## Problem

I model an embedded cache cell as a single macrospin with perpendicular uniaxial anisotropy. I want its write error after a rectangular current pulse, with thermal noise acting before and during the pulse.

Data:

- thermal stability factor $\Delta=KV/(k_BT)$ = 40, where $KV$ is the anisotropy energy barrier
- reduced current $i=I/I_{c0}$ = 3, where $I_{c0}$ is the current at which the initial state loses stability without noise
- pulse length $t_p$ = 3 ns
- assumed Gilbert damping $\alpha$ = 0.02
- assumed effective anisotropy field $B_K=\mu_0H_K$ = 0.4 T
- assumed $g$ factor 2, so $\gamma=2\mu_B/\hbar$ = 1.759 × 10¹¹ rad s⁻¹ T⁻¹

A cell whose polar angle is below $C=\pi/2$ at the end of the pulse counts as an error. I need:

1. the write error rate (WER);
2. the factor by which noise during the pulse changes it;
3. the pulse length for a WER of 10⁻⁶.

## Solution

**Growth rate.** The magnetization starts near $+z$, and the spin polarization points along $-z$. I write the damping-like torque as $\gamma a\,\mathbf m\times(\mathbf m\times\hat z)$, with $a$ in tesla and independent of angle. For small transverse components $u=m_x+\mathrm{j}m_y$, the Landau–Lifshitz–Gilbert equation without noise becomes

$$(1-\mathrm{j}\alpha)\,\dot u=\gamma(a+\mathrm{j}B_K)\,u .$$

The real part of the rate is $\gamma(a-\alpha B_K)/(1+\alpha^2)$. It vanishes at $a=\alpha B_K$, so $a=i\alpha B_K$. With the dimensionless time

$$\tau=\frac{\alpha\gamma B_K t}{1+\alpha^2},$$

the amplitude grows as $e^{(i-1)\tau}$. The imaginary part is a rotation about $z$, which leaves an isotropic distribution unchanged.

**Noise.** I use planar coordinates $\mathbf r=(x,y)$ with $r=\theta$, and extend the linear drift to the whole plane as the definition of the model. The thermal field is white and isotropic, with a strength independent of current. The probability density then obeys

$$\frac{\partial P}{\partial\tau}=-(i-1)\nabla\cdot(\mathbf rP)+D\nabla^2P .$$

At $i=0$ the stationary density must be the small-angle Boltzmann form $P\propto e^{-\Delta r^2}$. Zero flux requires $-\mathbf rP-D\nabla P=0$, which gives $D=1/(2\Delta)$.

**Variance.** The initial Gaussian stays Gaussian. Its variance per component, $s$, satisfies

$$\frac{ds}{d\tau}=2(i-1)s+\frac1\Delta,\qquad s(0)=\frac1{2\Delta}.$$

For $i>1$ the solution is

$$s(\tau)=\frac{i\,e^{2(i-1)\tau}-1}{2\Delta(i-1)} .$$

**Error probability.** Integrating the density over the disk $r<C$ gives

$$\mathrm{WER}=\int_0^C\frac{r}{s}e^{-r^2/(2s)}\,dr=1-e^{-C^2/(2s)},$$

and therefore

$$\boxed{\mathrm{WER}=1-\exp\left[-\frac{C^2\Delta(i-1)}{i\,e^{2(i-1)\tau}-1}\right]}$$

### 1. Write error

The rate that converts time to $\tau$ is

$$\frac{\alpha\gamma B_K}{1+\alpha^2}$$

= 1.406 ns⁻¹. Multiplying by 3 ns gives $\tau$ = 4.219, which is dimensionless.

The growth exponent is $2(i-1)\tau$ = 16.88, so $e^{2(i-1)\tau}$ = 2.14 × 10⁷. With $C$ in radians, the bracket in the boxed formula has magnitude 3.08 × 10⁻⁶. Hence

**WER = 3.08 × 10⁻⁶.**

### 2. Effect of noise during the pulse

If I keep the initial thermal spread but switch the noise off at the start of the pulse, the variance is $s_0=e^{2(i-1)\tau}/(2\Delta)$. The error becomes

$$\mathrm{WER}_0=1-\exp\left[-C^2\Delta\,e^{-2(i-1)\tau}\right],$$

which evaluates to 4.62 × 10⁻⁶. The ratio of the two exponents is

$$\frac{s_0}{s}=\frac{i-1}{i-e^{-2(i-1)\tau}}<1\qquad(\tau>0).$$

Noise during the pulse therefore lowers the error in this model: it widens the distribution and leaves less probability inside the disk. Here **WER/WER₀ = 0.667**.

### 3. Pulse length for the target

Call the target $W$. Solving the boxed formula for time gives

$$t_W=\frac{1+\alpha^2}{2(i-1)\alpha\gamma B_K}\ln\left\{\frac1i\left[1+\frac{C^2\Delta(i-1)}{-\ln(1-W)}\right]\right\}.$$

The prefactor carries the unit of time, and the logarithm is dimensionless. For $W$ = 10⁻⁶,

**$t_W$ = 3.20 ns.**

The given pulse is too short for this target by 0.200 ns. These numbers belong to the model cell with the assumed $\alpha$, $B_K$ and $g$ factor.

Solving the boxed formula for time means finding where the WER curve meets the target line, at $t_W$ = 3.20 ns. The plot shows WER and $\mathrm{WER}_0$ against pulse length, with $\Delta$ = 40, $i$ = 3, $\alpha$ = 0.02 and $B_K$ = 0.4 T held fixed. The curve with noise during the pulse lies below the one without it, so it reaches the target at a shorter pulse.

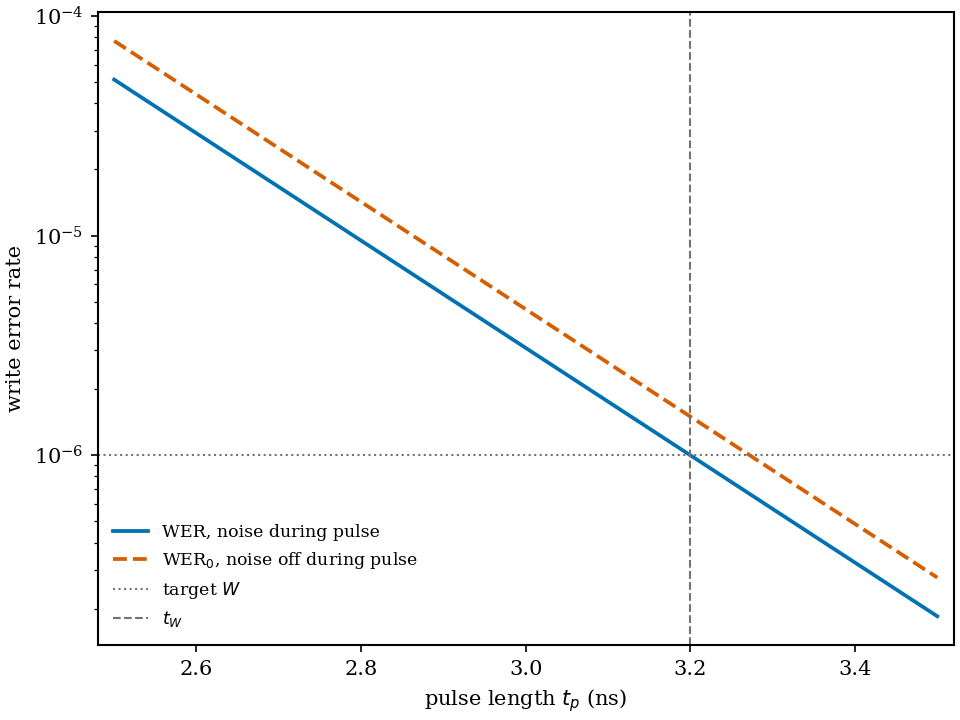

